\section*{Appendix: Elastic model of the Vegard deviation and of the heat of solution}

\subsection*{1. Premises and notation}

A crystal of element $A$ has atomic volume $V_A$, bulk modulus $K_A$ and shear modulus $\mu_A$. A fraction $c$ of its sites is occupied by atoms of $B$, whose atomic volume and bulk modulus in stress-free $B$ are $V_B$ and $K_B$. The volume misfit and its relative value are
\begin{equation}
\Delta V = V_B - V_A , \qquad \eta = \frac{\Delta V}{V_A} .
\label{eq:misfit}
\end{equation}
The derivation rests on the following premises.
\begin{enumerate}
\item The matrix is an isotropic, linear elastic continuum. A solute is an isotropic, linear elastic sphere of unstressed volume $V_B$, placed in a spherical cavity of unstressed volume $V_A$ and bonded to its wall.
\item The misfit is small, $|\eta|\ll 1$. Strains and volume changes are kept to first order in $\eta$, energies to second order.
\item The outer surface of the body is free of traction.
\item The alloy is dilute. As $c\to 0$, the stress that other solutes and the outer surface cause at a given solute tends to zero.
\item The moduli and atomic volumes do not depend on temperature, so that elastic work is a change of internal energy. Chemical contributions to bonding are left out.
\item $A$ and $B$ are compared in the same cubic structure, and the solutes are distributed so that the mean strain of the alloy is an isotropic dilatation.
\end{enumerate}
Tensile stress is positive, and a pressure $p$ in the solute means $\sigma_{ij}=-p\,\delta_{ij}$ there. All moduli are positive.

\subsection*{2. Radial displacement and stress}

Consider first one solute at the centre of a sphere of matrix. The cavity has radius $a$, with $V_A=4\pi a^3/3$, and the outer radius is $R$. The sphere contains $R^3/a^3$ sites, one of which holds the solute, so its composition is
\begin{equation}
c = \frac{a^3}{R^3} .
\label{eq:c}
\end{equation}
By symmetry the displacement is radial, $u(r)$, and its curl vanishes. The equilibrium condition of an isotropic medium without body forces then requires the dilatation to be uniform:
\begin{equation}
\frac{d}{dr}\left[\frac{1}{r^2}\frac{d}{dr}\left(r^2u\right)\right]=0 .
\label{eq:navier}
\end{equation}
Two integrations give
\begin{equation}
u(r)=\alpha r+\frac{\beta}{r^2} .
\label{eq:u}
\end{equation}
The strains are $\varepsilon_{rr}=du/dr$ and $\varepsilon_{\theta\theta}=\varepsilon_{\phi\phi}=u/r$. Hooke's law for the radial stress in the matrix therefore reads
\begin{equation}
\sigma_{rr}=\left(K_A-\tfrac23\mu_A\right)\left(\frac{du}{dr}+\frac{2u}{r}\right)+2\mu_A\frac{du}{dr} .
\label{eq:hooke}
\end{equation}
With $du/dr=\alpha-2\beta/r^3$ the dilatation is $3\alpha$, and the terms in $\mu_A\alpha$ cancel:
\begin{equation}
\sigma_{rr}=3K_A\alpha-\frac{4\mu_A\beta}{r^3} .
\label{eq:srr}
\end{equation}
Inside the solute the term in $1/r^2$ would diverge at the centre, so its coefficient is zero there. The solute is thus uniformly dilated or compressed, its stress is a uniform pressure $p$, and its shear modulus does not enter.

\subsection*{3. Conditions at the two surfaces}

It is convenient to write $b=\beta/a^3$. The outer surface carries no traction. Setting $\sigma_{rr}(R)=0$ in Eq.~\eqref{eq:srr} and using Eq.~\eqref{eq:c} gives
\begin{equation}
3K_A\alpha=4\mu_A c\,b .
\label{eq:outer}
\end{equation}
At the cavity wall the radial stress is continuous, $\sigma_{rr}(a)=-p$. With Eq.~\eqref{eq:outer} this becomes
\begin{equation}
p=4\mu_A b-3K_A\alpha=4\mu_A(1-c)\,b .
\label{eq:inner}
\end{equation}
The third condition is that the solute fills the cavity. To first order the cavity grows by
\begin{equation}
\delta V=4\pi a^2u(a)=3V_A(\alpha+b) .
\label{eq:cavity}
\end{equation}
The solute is brought from its unstressed volume $V_A+\Delta V$ to the volume $V_A+\delta V$. Its relative compression is $(\Delta V-\delta V)/V_B$. Replacing $V_B$ by $V_A$ in this denominator changes the expression at second order in $\eta$, hence
\begin{equation}
p=K_B\,\frac{\Delta V-\delta V}{V_A},
\qquad\text{or}\qquad
3(\alpha+b)+\frac{p}{K_B}=\eta .
\label{eq:fit}
\end{equation}
Substituting $\alpha$ from Eq.~\eqref{eq:outer} and $p$ from Eq.~\eqref{eq:inner}, and multiplying by $K_B$, yields
\begin{equation}
b\left[3K_B+\frac{4\mu_A c K_B}{K_A}+4\mu_A(1-c)\right]=K_B\,\eta .
\label{eq:b}
\end{equation}
The three unknowns $b$, $\alpha$ and $p$ are now determined. For $c\to0$ they tend to
\begin{equation}
b_0=\frac{K_B\,\eta}{3K_B+4\mu_A},\qquad
\alpha_0=0,\qquad
p_0=\frac{4\mu_AK_B\,\eta}{3K_B+4\mu_A} .
\label{eq:dilute}
\end{equation}

\subsection*{4. Volume change of the sphere}

The outer surface of the sphere encloses an additional volume
\begin{equation}
\delta V_{\rm out}=4\pi R^2u(R)=4\pi\left(\alpha R^3+\beta\right)
=3V_A\left(\frac{\alpha}{c}+b\right) .
\label{eq:vout1}
\end{equation}
Although $\alpha$ vanishes as $c\to0$, the ratio $\alpha/c$ does not. Equation~\eqref{eq:outer} gives $\alpha/c=4\mu_Ab/(3K_A)$, so that
\begin{equation}
\delta V_{\rm out}=3V_A\,b\left(1+\frac{4\mu_A}{3K_A}\right) .
\label{eq:vout2}
\end{equation}
The first term in the bracket is the growth of the cavity in an infinite matrix. The second is the relaxation that frees the outer surface from traction: a small uniform dilatation acting on a large volume. Inserting $b_0$ gives
\begin{equation}
\delta V_{\rm out}\;\xrightarrow[c\to0]{}\;f\,\Delta V,
\qquad
f=\frac{K_B\,(3K_A+4\mu_A)}{K_A\,(3K_B+4\mu_A)} .
\label{eq:f}
\end{equation}

\subsection*{5. Many solutes in a body of any shape}

The result has so far been obtained for a solute at the centre of a sphere. A theorem on the mean stress removes this restriction. In equilibrium $\partial_k\sigma_{ik}=0$, and tractions are continuous across the interfaces. The divergence theorem then gives, with summation over repeated indices,
\begin{equation}
\int\sigma_{ij}\,dV=\int\partial_k(\sigma_{ik}x_j)\,dV
=\oint\sigma_{ik}n_kx_j\,dS=0 ,
\label{eq:mean}
\end{equation}
where the last step uses the traction-free outer surface. In particular, the integral of $\sigma_{kk}$ over the whole body vanishes.

The dilatation is $\varepsilon_{kk}=\sigma_{kk}/(3K_A)$ in the matrix. In a solute it is $\varepsilon_{kk}=\eta+\sigma_{kk}/(3K_B)$, because the misfit dilatation $\eta$ is present without stress. The volume change of the body is the integral of $\varepsilon_{kk}$. Subtracting from it the vanishing integral of $\sigma_{kk}/(3K_A)$ over the whole body removes the matrix term and leaves a sum over the solutes $s$:
\begin{equation}
\delta V_{\rm body}=\sum_s\left[\Delta V-p_sV_A\left(\frac1{K_B}-\frac1{K_A}\right)\right] ,
\label{eq:body}
\end{equation}
where $p_s$ is the mean pressure in solute $s$. Neither the shape of the body nor the positions of the solutes appear explicitly.

In the dilute limit each solute is surrounded by matrix whose other stresses vanish, so $p_s\to p_0$. The contribution of one solute becomes
\begin{align}
\Delta V-p_0V_A\left(\frac1{K_B}-\frac1{K_A}\right)
&=\Delta V\left[1-\frac{4\mu_A(1-K_B/K_A)}{3K_B+4\mu_A}\right]\nonumber\\
&=\Delta V\,\frac{3K_B+4\mu_AK_B/K_A}{3K_B+4\mu_A}
=f\,\Delta V ,
\label{eq:same}
\end{align}
in agreement with Eq.~\eqref{eq:f}.

A body with $N$ sites contains $Nc$ solutes. Its volume to first order in $c$ is $V(c)=NV_A+Nc\,f\,\Delta V$. Differentiation at $c=0$ gives the first main result:
\begin{equation}
\boxed{\;
\left.\frac{d\ln V}{dc}\right|_{c=0}
=\frac{V_B-V_A}{V_A}\;
\frac{K_B\,(3K_A+4\mu_A)}{K_A\,(3K_B+4\mu_A)}\;}
\label{eq:slope}
\end{equation}

\subsection*{6. Deviation from Vegard's law}

Linear mixing of volumes, $V=N[(1-c)V_A+cV_B]$, has the slope $d\ln V/dc=\eta$ at $c=0$. Vegard's law states that the lattice parameter is linear in $c$. The lattice parameter $\ell$ of a cubic crystal varies as the cube root of the volume per atom, so the slope of Vegard's law is
\begin{equation}
\frac{\ell_B-\ell_A}{\ell_A}=(1+\eta)^{1/3}-1=\frac{\eta}{3}+O(\eta^2) .
\label{eq:vegard}
\end{equation}
To first order in the misfit this is one third of the slope of linear volume mixing, and the two rules coincide. The elastic model gives $d\ln\ell/dc=f\eta/3$. Its deviation from Vegard's law is therefore
\begin{equation}
\left.\frac{d\ln\ell}{dc}\right|_{c=0}-\frac{\eta}{3}
=\frac{\eta}{3}(f-1),
\qquad
f-1=\frac{4\mu_A\,(K_B-K_A)}{K_A\,(3K_B+4\mu_A)} .
\label{eq:dev}
\end{equation}
The second expression follows from Eq.~\eqref{eq:f}, since the products $3K_AK_B$ cancel in the numerator.

The sign of the deviation is the sign of $(V_B-V_A)(K_B-K_A)$. A solute that is larger and softer than the host gives a negative deviation, and so does one that is smaller and stiffer. The other two combinations give a positive deviation.

If $K_A=K_B$, then $f=1$ and linear volume mixing is recovered. Equation~\eqref{eq:body} shows more: the factor multiplying $p_s$ is then zero, so each solute contributes $\Delta V$ whatever the pressures are. Within linear elasticity this case does not need the dilute limit.

The dependence on the stiffness of the solute is monotonic, because
\begin{equation}
\frac{\partial f}{\partial K_B}
=\frac{4\mu_A\,(3K_A+4\mu_A)}{K_A\,(3K_B+4\mu_A)^2}>0 .
\label{eq:mono}
\end{equation}
As $K_B$ goes from zero to infinity, $f$ rises from $0$ to $1+4\mu_A/(3K_A)$. A very soft solute adapts to its cavity and leaves the volume of the body unchanged. A rigid solute expands the body by more than its own misfit volume when $\Delta V>0$.

\subsection*{7. Elastic heat of solution}

The process considered takes one atom of $B$ from stress-free $B$ and puts it on a site of $A$. The displaced atom of $A$ is added to stress-free $A$. At zero external pressure no work is exchanged with the surroundings through a volume change, so the elastic part of the enthalpy change equals the stored elastic energy.

The energy of the matrix is the work done on its surfaces as the misfit is raised from zero. In linear elasticity the pressure grows in proportion to the displacement, which gives a factor $\tfrac12$. The outer surface contributes nothing because it is free of traction. Hence
\begin{equation}
E_{\rm matrix}=\tfrac12\,p\cdot4\pi a^2u(a)=\tfrac12\,p\,\delta V .
\label{eq:em}
\end{equation}
The solute is uniformly compressed, and Eq.~\eqref{eq:fit} gives
\begin{equation}
E_{\rm solute}=\frac{p^2V_A}{2K_B}=\tfrac12\,p\,(\Delta V-\delta V) .
\label{eq:es}
\end{equation}
In the sum the cavity growth $\delta V$ drops out:
\begin{equation}
E=E_{\rm matrix}+E_{\rm solute}=\tfrac12\,p\,\Delta V .
\label{eq:sum}
\end{equation}
With $p\to p_0$ from Eq.~\eqref{eq:dilute} the energy per solute in the dilute limit is
\begin{equation}
E=\frac{2K_B\mu_A\,(\Delta V)^2}{V_A\,(3K_B+4\mu_A)} .
\label{eq:ea}
\end{equation}

The denominator contains $V_A$ because $V_B$ was replaced by $V_A$ in the compression of the solute. To see what this choice means, keep both volumes and write the energy as a function of a trial cavity growth $v$ in an infinite matrix. There $\alpha=0$, so the wall pressure is $4\mu_Av/(3V_A)$ and
\begin{equation}
W(v)=\frac{2\mu_A}{3V_A}\,v^2+\frac{K_B}{2V_B}\,(\Delta V-v)^2 .
\label{eq:w}
\end{equation}
The condition $dW/dv=0$ is the balance of pressures at the wall,
\begin{equation}
\frac{4\mu_A}{3V_A}\,v=\frac{K_B}{V_B}\,(\Delta V-v) .
\label{eq:balance}
\end{equation}
Both terms of $W$ are quadratic with positive coefficients, so the solution is a minimum. It has the form of two springs in series, with the value
\begin{equation}
W_{\min}=\frac{2K_B\mu_A\,(\Delta V)^2}{3K_BV_A+4\mu_AV_B} .
\label{eq:wmin}
\end{equation}
Replacing $V_A$ by $V_B$, or $V_B$ by $V_A$, in this denominator changes the energy at third order in the misfit, which lies beyond the order kept here. The second main result can therefore be written with $V_B$:
\begin{equation}
\boxed{\;
\Delta H_{\rm el}=\frac{2K_B\mu_A\,(V_B-V_A)^2}{V_B\,(3K_B+4\mu_A)}
\quad\text{per solute, to leading order in the misfit}\;}
\label{eq:heat}
\end{equation}
It is positive for either sign of the misfit. It vanishes for $\mu_A\to0$, because a matrix without shear stiffness lets the cavity take the unstressed volume of the solute at no cost. Per site of the alloy the elastic heat is $c\,\Delta H_{\rm el}$ to first order in $c$.

\subsection*{8. Numerical illustration: a solute in a model wiring metal}

Take a metal line made of a model host $A$ with a larger and softer substitutional solute $B$. All parameters are assumed: $V_A=$ 12 \AA$^3$, $V_B=$ 12.6 \AA$^3$, $K_A=$ 140 GPa, $\mu_A=$ 45 GPa and $K_B=$ 70 GPa. The line is treated as a body with free surfaces, as the premises require.

The relative misfit is $\eta=$ 0.0500, and Eq.~\eqref{eq:f} gives $f=$ 0.769. The slope of the volume follows from Eq.~\eqref{eq:slope}:
\begin{equation}
\left.\frac{d\ln V}{dc}\right|_{c=0}=f\eta=\text{0.0385} .
\end{equation}
The corresponding slope of the lattice parameter is 0.0128. Its deviation from Vegard's law, Eq.~\eqref{eq:dev}, is −0.00385, negative as expected for a larger and softer solute.

How strongly does the volume change per solute depend on the stiffness of the solute? The figure shows $f$ from Eq.~\eqref{eq:f} against $K_B$, with $K_A=$ 140 GPa and $\mu_A=$ 45 GPa held fixed. The curve rises steeply for soft solutes, crosses the value 1 of linear volume mixing at $K_B=K_A$, and then flattens towards the limit 1.43 of a rigid solute.

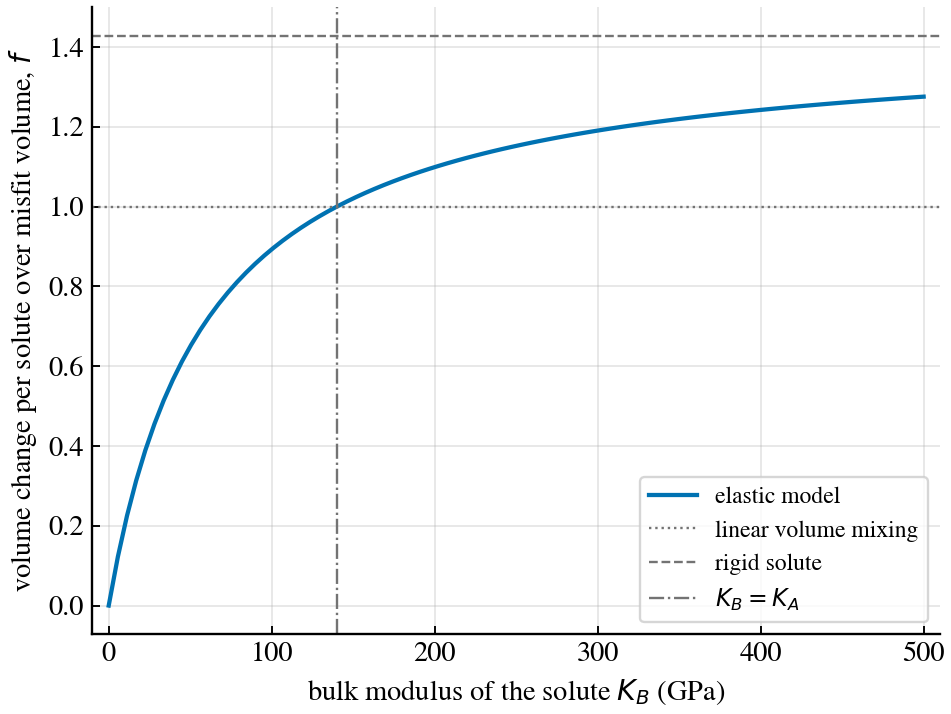

At an assumed composition $c=$ 0.02 the linear term gives a relative volume increase of 7.69 × 10⁻⁴, whereas linear volume mixing gives 0.00100. The pressure in each solute, from Eq.~\eqref{eq:dilute}, is 1.62 GPa.

The elastic heat of solution from Eq.~\eqref{eq:heat} is
\begin{equation}
\Delta H_{\rm el}=\text{2.88 meV per solute},
\end{equation}
or 0.278 kJ per mole of solute. With $V_A$ in place of $V_B$, Eq.~\eqref{eq:ea} gives 3.02 meV, and Eq.~\eqref{eq:wmin}, which keeps both volumes, gives the intermediate value 2.96 meV.